# The one-third and one-sixth rule for channel capacitances at zero drain bias

At zero drain bias a transistor channel carries no steady current. A change of either contact voltage still changes the stored charge, and the two contacts have to supply it. If $C_{ch}$ is the total channel capacitance, the charge assigned to the drain responds to the drain voltage with $C_{ch}/3$ and to the source voltage with $C_{ch}/6$. We derive these fractions from the drift-diffusion and continuity equations without specifying how the charge depends on the gate voltage, so they hold at every inversion level for which the premises below hold. The derivation is written for holes, and Section 6 gives the signs for electrons.

## 1. Conventions and premises

The channel runs from the source at $x=0$ to the drain at $x=L$, and $\xi=x/L$ is the reduced position. Its width $W$ is the gated perimeter of the cross-section. For a fin of height $h_f$ and thickness $w_f$, gated on both sides and on top, $W=2h_f+w_f$.

$Q(x,t)$ is the magnitude of the mobile charge per unit gated area. For holes it is also the signed charge. The electrostatic potential of the channel is $\psi$. The hole quasi-Fermi potential is $V=-E_{Fp}/e$, where $E_{Fp}$ is the hole quasi-Fermi level and $e$ the elementary charge. The channel current $I(x,t)$ is positive in the $+x$ direction, and terminal currents are positive into the device. The terminal voltages are $V_G$, $V_S$ and $V_D$, with $V_{DS}=V_D-V_S$.

We make six assumptions.

**P1. Uniform channel.** The cross-section, gate stack, material and temperature are the same at every $x$. The gate is an equipotential.

**P2. Local charge control (gradual channel).** The holes form a sheet in local equilibrium, so $Q=f(V-\psi)$ with an increasing occupation function $f$. The electrostatics of each cross-section is independent of the neighbouring ones and eliminates $\psi$ in favour of $V_G$. The outcome is a smooth, positive, increasing function of one variable:

$$Q=Q(u),\qquad u=V-V_G,\qquad c(u)\equiv\frac{dQ}{du}>0. \tag{1}$$

Lowering the gate voltage or raising the quasi-Fermi potential therefore adds holes.

**P3. Drift-diffusion transport.** The mobility $\mu(u)$ is a smooth positive function of $u$ and does not depend on the lateral field. The diffusion coefficient $D$ obeys the generalized Einstein relation $D=\mu f/f'$.

**P4. Conservation of holes.** There is no generation, recombination, trapping or gate leakage.

**P5. Intrinsic three-terminal device.** The contacts fix $V(0)=V_S$ and $V(L)=V_D$. Apart from a constant, the gate charge is equal and opposite to the channel charge. The model has no body terminal, series resistance, overlap capacitance or fringe capacitance.

**P6. Quasi-static operation.** At each instant the charge profile is the steady-state profile for the terminal voltages of that instant.

The capacitance coefficients are defined as plain derivatives of the signed terminal charges, with no extra minus sign on the off-diagonal entries:

$$C_{ij}=\frac{\partial Q_i}{\partial V_j},\qquad i,j\in\{G,S,D\}. \tag{2}$$

The other two terminal voltages are held fixed in each derivative. The entries with $i\ne j$ are the transcapacitances. We write $u_S=V_S-V_G$ and $u_D=V_D-V_G$ for the values of $u$ at the two ends. At zero drain bias both equal a common value $u_0$, and the total channel capacitance is defined as

$$C_{ch}=WL\left.\frac{\partial Q}{\partial V}\right|_{V_G}=WL\,c(u_0). \tag{3}$$

## 2. The current as a gradient

Holes drift down the electrostatic potential and diffuse down their density gradient:

$$I=-W\mu Q\,\frac{\partial\psi}{\partial x}-WD\,\frac{\partial Q}{\partial x}.$$

By P2, $\partial Q/\partial x=f'\,(\partial V/\partial x-\partial\psi/\partial x)$. By P3, $Df'=\mu Q$. The diffusion term is therefore $-W\mu Q\,(\partial V/\partial x-\partial\psi/\partial x)$. Its second part cancels the drift term, leaving

$$I=-g(u)\,\frac{\partial V}{\partial x},\qquad g(u)\equiv W\mu(u)\,Q(u)>0. \tag{4}$$

Equation (4) contains both drift and diffusion, whatever their proportions. Now define the integral of $g$ from an arbitrary fixed reference $u_r$:

$$\Phi(u)=\int_{u_r}^{u}g(u')\,du'.$$

By P1 the gate voltage does not depend on $x$, so $\partial V/\partial x=\partial u/\partial x$. Also by P1, $g$ has no explicit dependence on $x$. The chain rule then turns Eq. (4) into

$$I=-\frac{\partial\,\Phi(u)}{\partial x}. \tag{5}$$

Because $g>0$, the function $\Phi$ is strictly increasing, and each value of $\Phi$ determines one value of $u$.

## 3. Dividing the channel charge between source and drain

The channel holds one continuous charge distribution, so the meaning of a drain charge has to come from the current that the drain delivers. By P4, the charge in a slice of the channel changes at the rate at which current enters minus the rate at which it leaves:

$$W\,\frac{\partial Q}{\partial t}=-\frac{\partial I}{\partial x}. \tag{6}$$

To isolate the current at the drain end, multiply Eq. (6) by $x/L$, which vanishes at the source and equals one at the drain. Integrate over the channel, by parts on the right-hand side:

$$\frac{d}{dt}\left[W\int_0^L\frac{x}{L}\,Q\,dx\right]=-I(L,t)+\frac1L\int_0^L I\,dx.$$

The weight $1-x/L$ isolates the current at the source end in the same way:

$$\frac{d}{dt}\left[W\int_0^L\left(1-\frac{x}{L}\right)Q\,dx\right]=I(0,t)-\frac1L\int_0^L I\,dx.$$

Both equations contain the spatial average of the current, which we call the transport current $I_T$. Equation (5) makes its integrand a derivative, so

$$I_T\equiv\frac1L\int_0^L I\,dx=\frac{\Phi(u_S)-\Phi(u_D)}{L}. \tag{7}$$

The transport current is thus fixed by the present terminal voltages and has no memory of earlier ones. The currents into the device are $I_S=I(0,t)$ and $I_D=-I(L,t)$. Solving the two integrated equations for them gives

$$I_S=I_T+\frac{dQ_S}{dt},\qquad I_D=-I_T+\frac{dQ_D}{dt}, \tag{8}$$

with

$$Q_S=WL\int_0^1(1-\xi)\,Q\,d\xi,\qquad Q_D=WL\int_0^1\xi\,Q\,d\xi. \tag{9}$$

This is the Ward–Dutton partition. The two weights add to one, so $Q_S+Q_D$ is the whole channel charge. By P5 the gate charge is $Q_G=-(Q_S+Q_D)$ plus a constant, and the three terminal currents add to zero. Premise P6 has not been used so far: Eqs. (7) to (9) hold for any time dependence within P1 to P5.

## 4. The quasi-static profile and its response

We now use P6 to find the profile that enters Eq. (9). In a steady state the left-hand side of Eq. (6) vanishes, so $I$ is independent of $x$. By Eq. (5), $\Phi$ is then a linear function of position. Its end values are set by the contacts:

$$\Phi\big(u(\xi)\big)=(1-\xi)\,\Phi(u_S)+\xi\,\Phi(u_D). \tag{10}$$

Since $\Phi$ can be inverted, Eq. (10) determines $u(\xi)$ at any drain bias.

Differentiate Eq. (10) with respect to $V_D$ at fixed $\xi$, $V_S$ and $V_G$. The left-hand side gives $g(u)\,\partial u/\partial V_D$. On the right-hand side $u_S$ is constant and $\partial u_D/\partial V_D=1$, which gives $\xi\,g(u_D)$. The derivative with respect to $V_S$ follows in the same way:

$$\frac{\partial u}{\partial V_D}=\xi\,\frac{g(u_D)}{g(u)},\qquad \frac{\partial u}{\partial V_S}=(1-\xi)\,\frac{g(u_S)}{g(u)}. \tag{11}$$

By Eq. (1), a change $du$ changes the local charge by $c(u)\,du$. The integrand of Eq. (9) is smooth and its limits are fixed, so we may differentiate under the integral sign:

$$C_{DD}=WL\int_0^1\xi^2\,c(u)\,\frac{g(u_D)}{g(u)}\,d\xi, \tag{12}$$

$$C_{DS}=WL\int_0^1\xi(1-\xi)\,c(u)\,\frac{g(u_S)}{g(u)}\,d\xi. \tag{13}$$

In each integrand one factor $\xi$ is the partition weight of the drain. The other position factor, $\xi$ or $1-\xi$, comes from the response of the channel to the contact whose voltage is changed.

## 5. The rule at zero drain bias

Set $V_D=V_S$ after taking the derivatives. The right-hand side of Eq. (10) becomes $\Phi(u_0)$ at every $\xi$. Because $\Phi$ is strictly increasing, $u(\xi)=u_0$ along the whole channel.

This has two consequences. The ratios of $g$ in Eqs. (11) to (13) all equal one, so the mobility drops out. The factor $c(u_0)$ is constant, so it leaves the integrals and combines with $WL$ to give $C_{ch}$. What remains is

$$\int_0^1\xi^2\,d\xi=\frac13,\qquad \int_0^1\xi(1-\xi)\,d\xi=\frac12-\frac13=\frac16.$$

For a p-channel device at $V_{DS}=0$ we therefore have

$$\boxed{\;\frac{\partial Q_D}{\partial V_D}=\frac{C_{ch}}{3},\qquad \frac{\partial Q_D}{\partial V_S}=\frac{C_{ch}}{6}\;} \tag{14}$$

No step used a particular form of $Q(u)$ or $\mu(u)$. The inversion level sets the size of $C_{ch}$ through $c(u_0)$, and it leaves the two fractions unchanged.

The fractions can also be read from the shape of the added charge. By Eq. (11), a small rise $v$ of the drain voltage adds the charge density $c(u_0)\,v\,\xi$, a triangle with its peak at the drain. The total added charge is $C_{ch}v/2$, and its centroid lies at $\xi=2/3$. The linear weight in Eq. (9) assigns two thirds of it to the drain, which is $C_{ch}v/3$. A rise of the source voltage adds the mirror-image triangle, with its centroid at $\xi=1/3$. The drain receives one third of that charge, which is $C_{ch}v/6$.

## 6. Signs for an n-channel device

For electrons, let $V$ be the electron quasi-Fermi potential and keep $Q$ as the charge magnitude. The occupation function now has the argument $\psi-V$, so $Q$ falls when $V$ rises. The diffusion current changes sign as well, because the carriers are negative. These two sign changes cancel in the step leading to Eq. (4), so Eqs. (4), (10) and (11) keep their form.

The signed channel charge is $-Q$, and the signed drain charge is $-Q_D$, where $Q_D$ is the magnitude given by Eq. (9). The same two integrals then give

$$C_{ch}=-WL\left.\frac{\partial Q}{\partial V}\right|_{V_G},\qquad -\frac{\partial Q_D}{\partial V_D}=\frac{C_{ch}}{3},\qquad -\frac{\partial Q_D}{\partial V_S}=\frac{C_{ch}}{6}.$$

Here $C_{ch}$ is again positive. In terms of signed charges the rule is the same for both polarities. The remaining sections return to holes.

## 7. The full capacitance matrix

Replacing $\xi$ by $1-\xi$ exchanges source and drain, so $C_{SS}=C_{ch}/3$ and $C_{SD}=C_{ch}/6$.

A small rise $v$ of the gate voltage lowers $u_S$ and $u_D$ by $v$. By Eq. (10) it lowers $u$ by $v$ everywhere. Each weight in Eq. (9) integrates to $1/2$, so $C_{SG}=C_{DG}=-C_{ch}/2$.

The gate row follows from $Q_G=-(Q_S+Q_D)$ plus a constant: each of its entries is minus the sum of the source and drain entries in the same column. With rows and columns in the order $G,S,D$,

$$\mathbf C=C_{ch}\begin{pmatrix}1&-\tfrac12&-\tfrac12\\ -\tfrac12&\tfrac13&\tfrac16\\ -\tfrac12&\tfrac16&\tfrac13\end{pmatrix}. \tag{15}$$

Each column sums to zero because the total charge is constant. Each row sums to zero because a common shift of all three voltages leaves $u$ unchanged. The first entry shows that $C_{ch}$ equals the intrinsic gate capacitance $C_{GG}$, so that one quantity fixes all nine entries.

The matrix is symmetric and can be represented by three capacitors. In the convention of Eq. (2), a capacitor between two terminals adds its value to both diagonal entries and subtracts it from the two off-diagonal entries that link them. Equation (15) therefore corresponds to $C_{ch}/2$ from gate to source, $C_{ch}/2$ from gate to drain, and $-C_{ch}/6$ from source to drain. A network without the third element would give $C_{DD}=C_{ch}/2$ and $C_{DS}=0$, in conflict with Eq. (14).

The negative element does not make the stored small-signal energy negative. For a vector $\mathbf v$ of small voltage changes $v_G$, $v_S$ and $v_D$, write $a=v_S-v_G$ and $b=v_D-v_G$. Then

$$\tfrac12\,\mathbf v^{\mathsf T}\mathbf C\,\mathbf v=\frac{C_{ch}}{6}\,(a^2+ab+b^2)=\frac{C_{ch}}{2}\left[\frac{(a+b)^2}{4}+\frac{(a-b)^2}{12}\right]\ge0.$$

To complete the small-signal model, linearize Eq. (7). The gate voltage cancels between the two ends, leaving $I_T=G_0(v_S-v_D)$ with the channel conductance $G_0=g(u_0)/L$. Equation (8) then gives the small-signal drain current

$$i_D=G_0\,(v_D-v_S)+C_{ch}\,\frac{d}{dt}\left(\frac{v_D}{3}+\frac{v_S}{6}-\frac{v_G}{2}\right). \tag{16}$$

## 8. Corrections for drain bias and frequency

### Small drain bias

Hold $u_S=u_0$ and let $u_D=u_0+V_{DS}$, with $C_{ch}$ still defined at $u_0$. Introduce the logarithmic slopes $\alpha=c'/c$ and $\beta=g'/g$, where the primes denote derivatives with respect to $u$ at $u_0$.

By Eq. (11), $u=u_0+\xi V_{DS}$ to first order. To the same order, the factors in Eqs. (12) and (13) are

$$\frac{c(u)}{c(u_0)}=1+\alpha\xi V_{DS},\qquad \frac{g(u_D)}{g(u)}=1+\beta(1-\xi)V_{DS},\qquad \frac{g(u_S)}{g(u)}=1-\beta\xi V_{DS}.$$

Multiply out and use $\int_0^1\xi^3d\xi=1/4$ and $\int_0^1\xi^2(1-\xi)\,d\xi=1/12$:

$$\frac{C_{DD}}{C_{ch}}=\frac13+\frac{3\alpha+\beta}{12}\,V_{DS}+O(V_{DS}^2),\qquad \frac{C_{DS}}{C_{ch}}=\frac16+\frac{\alpha-\beta}{12}\,V_{DS}+O(V_{DS}^2). \tag{17}$$

The charge law and the mobility thus re-enter at first order in the drain bias. The first-order terms are small when $|\alpha V_{DS}|\ll1$ and $|\beta V_{DS}|\ll1$.

### Finite frequency

To find the time scale behind P6, drop that premise and solve the linearized problem at $V_{DS}=0$. Hold the gate fixed and write $u=u_0+v(\xi)\exp(j\omega t)$, with $j^2=-1$. The unperturbed channel has no gradient of $V$, so the change of $g$ contributes nothing at first order, and the current amplitude from Eq. (4) is $-G_0\,dv/d\xi$. Equation (6) becomes

$$\frac{d^2v}{d\xi^2}=\theta^2v,\qquad \theta^2=j\omega\tau,\qquad \tau=\frac{C_{ch}}{G_0}.$$

The solution that takes the contact amplitudes $v_S$ and $v_D$ at the two ends is

$$v(\xi)=\frac{v_S\sinh\big[\theta(1-\xi)\big]+v_D\sinh(\theta\xi)}{\sinh\theta}.$$

The current into the drain is $G_0\,dv/d\xi$ at $\xi=1$. Writing it as $Y_{DD}v_D+Y_{DS}v_S$ identifies two admittances:

$$Y_{DD}=G_0\,\theta\coth\theta=G_0\left(1+\frac{\theta^2}{3}-\frac{\theta^4}{45}+\frac{2\theta^6}{945}-\dots\right),$$

$$Y_{DS}=-\frac{G_0\,\theta}{\sinh\theta}=G_0\left(-1+\frac{\theta^2}{6}-\frac{7\theta^4}{360}+\frac{31\theta^6}{15120}-\dots\right).$$

The nearest poles lie at $\theta=\pm j\pi$, so both series converge for $\omega\tau<\pi^2$. Since $G_0\theta^2=j\omega C_{ch}$, their first two terms reproduce the source and drain terms of Eq. (16). This confirms the fractions $1/3$ and $1/6$ by a route that does not use the charge partition.

The $\theta^4$ terms are real and modify the conductances. The $\theta^6$ terms, with $\theta^6=-j(\omega\tau)^3$, give the leading change of the capacitances:

$$\frac{\operatorname{Im}Y_{DD}}{\omega}=\frac{C_{ch}}{3}\left[1-\frac{2}{315}(\omega\tau)^2+\dots\right],\qquad \frac{\operatorname{Im}Y_{DS}}{\omega}=\frac{C_{ch}}{6}\left[1-\frac{31}{2520}(\omega\tau)^2+\dots\right]. \tag{18}$$

The quasi-static premise therefore corresponds to $\omega\tau\ll1$.

## 9. Numerical illustration: a p-channel fin switch

Consider a closed switch with source and drain at the same potential, at a temperature of 300 K and an overdrive of 0.3 V. The device is a model with these assumed parameters:

- fin height 50 nm and fin thickness 6 nm, which give $W$ = 106 nm;
- channel length 60 nm;
- gate capacitance per unit area $C_{ox}$ = 3 µF/cm²;
- constant hole mobility 150 cm²/(V s).

All results below belong to this model.

### Charge law

Assume Boltzmann occupation of the hole sheet and a linear capacitor between sheet and gate:

$$Q=Q_r\exp\frac{V-\psi}{\phi_t},\qquad Q=C_{ox}\,(\psi-V_G+V_{FB}).$$

Here $\phi_t=k_BT/e$ = 25.9 mV, $Q_r$ is a constant charge density and $V_{FB}$ is the flat-band voltage. Solve the first relation for $V-\psi$ and the second for $\psi-V_G$, then add them to eliminate $\psi$. With the reduced charge $y=Q/(C_{ox}\phi_t)$ the result is

$$y+\ln y=\frac{u+V_T}{\phi_t},\qquad V_T\equiv V_{FB}-\phi_t\ln\frac{C_{ox}\phi_t}{Q_r}. \tag{19}$$

This defines the signed threshold voltage $V_T$. The overdrive is $V_{ov}=V_S-V_G+V_T$, which is positive when the switch is on. Once $V_{ov}$ is given, Eq. (19) fixes the reduced charge $y_0$ at $u_0$ without separate values of $Q_r$ and $V_{FB}$.

Differentiating Eq. (19) gives $dy/du=y/[\phi_t(1+y)]$. It follows that $c=C_{ox}\,y/(1+y)$, while $g=W\mu C_{ox}\phi_t\,y$. The quantities needed in Sections 5 to 8 are then

$$C_{ch}=WLC_{ox}\,\frac{y_0}{1+y_0},\qquad G_0=\frac WL\,\mu C_{ox}\phi_t\,y_0,$$

$$\alpha=\frac{1}{\phi_t(1+y_0)^2},\qquad \beta=\frac{1}{\phi_t(1+y_0)}.$$

### Capacitances at the operating point

At the stated overdrive, Eq. (19) gives $y_0$ = 9.37, a hole density of 4.53 × 10¹² cm⁻². With $WLC_{ox}$ = 191 aF, Eq. (15) yields:

| Coefficient | Expression | Value (aF) |
|---|---|---|
| $C_{GG}$ | $C_{ch}$ | 172.4 |
| $C_{DD}=C_{SS}$ | $C_{ch}/3$ | 57.5 |
| $C_{DS}=C_{SD}$ | $C_{ch}/6$ | 28.7 |
| $C_{DG}=C_{SG}$ | $-C_{ch}/2$ | -86.2 |

### Check against the nonlinear charge profile

In this model $d\Phi/dy=g\,du/dy=W\mu C_{ox}\phi_t^2(1+y)$, so $\Phi$ is proportional to $(1+y)^2$ up to an additive constant. With $y_S$ and $y_D$ the solutions of Eq. (19) at the two contacts, Eq. (10) becomes

$$y(\xi)=\sqrt{(1-\xi)(1+y_S)^2+\xi\,(1+y_D)^2}-1.$$

We insert this profile into Eq. (9), integrate numerically, and form central differences by moving one contact voltage at a time by ±0.1 mV. The table gives the result at the operating point and for the same fin at and below threshold.

| $V_{ov}$ (V) | $C_{ch}$ (aF) | $C_{DD}/C_{ch}$ | $C_{DS}/C_{ch}$ |
|---|---|---|---|
| 0.3 | 172 | 0.3333 | 0.1667 |
| 0 | 69.0 | 0.3333 | 0.1667 |
| −0.2 | 0.0832 | 0.3333 | 0.1667 |

The channel capacitance changes by a factor of 2100 between the first and last rows, while the two fractions stay at $1/3$ and $1/6$.

### Size of the corrections

At the operating point, $\alpha$ = 0.360 V⁻¹ and $\beta$ = 3.73 V⁻¹. For a drop $V_{DS}$ = −20 mV across the switch, Eq. (17) gives $C_{DD}/C_{ch}$ = 0.3253 and $C_{DS}/C_{ch}$ = 0.1723. The full integrals, Eqs. (12) and (13), give 0.3249 and 0.1724. A negative drain bias thus lowers the first fraction and raises the second.

The drain bias $V_{DS}$ is varied in the figure, which compares the full integrals, Eqs. (12) and (13), with the first-order result, Eq. (17), at a fixed overdrive of 0.3 V and with $C_{ch}$ kept at its zero-bias value. The two fractions pass through $1/3$ and $1/6$ at $V_{DS}=0$, where the first-order lines are their tangents. At large negative bias the drain end of the channel empties, so $C_{DD}$ falls toward zero, well below its first-order line, while $C_{DS}$ levels off.

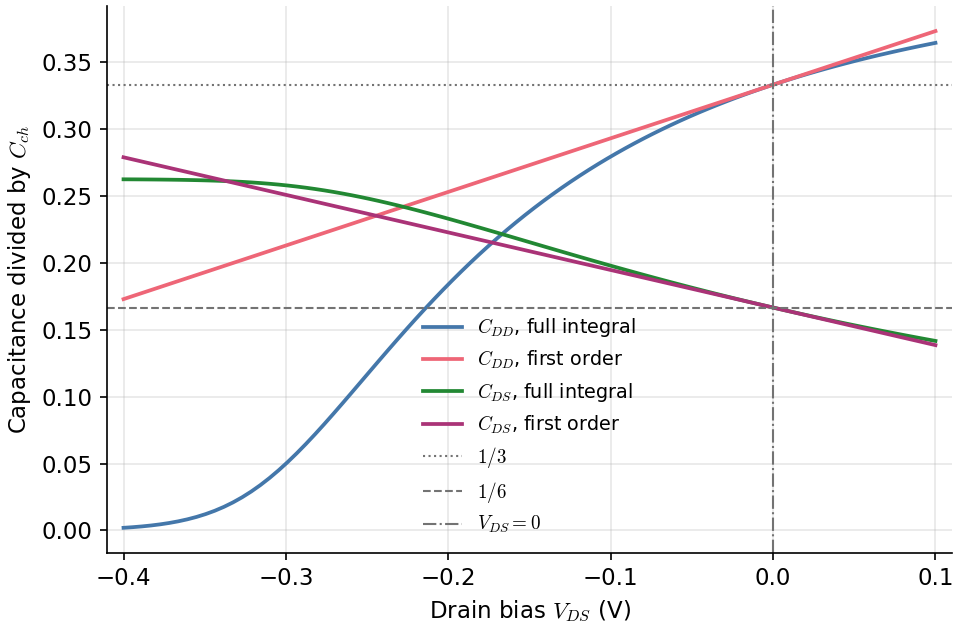

At zero drain bias the conductance is $G_0$ = 0.193 mS, so $\tau$ = 0.895 ps. For a signal at 10 GHz, $\omega\tau$ = 0.0563. By Eq. (18), the two capacitances then fall below their quasi-static values by relative amounts of 2.0 × 10⁻⁵ and 3.9 × 10⁻⁵. At this frequency the intrinsic model switch is represented by the conductance $G_0$ between source and drain, a capacitor of 86.2 aF from the gate to each contact, and a capacitor of −28.7 aF from source to drain.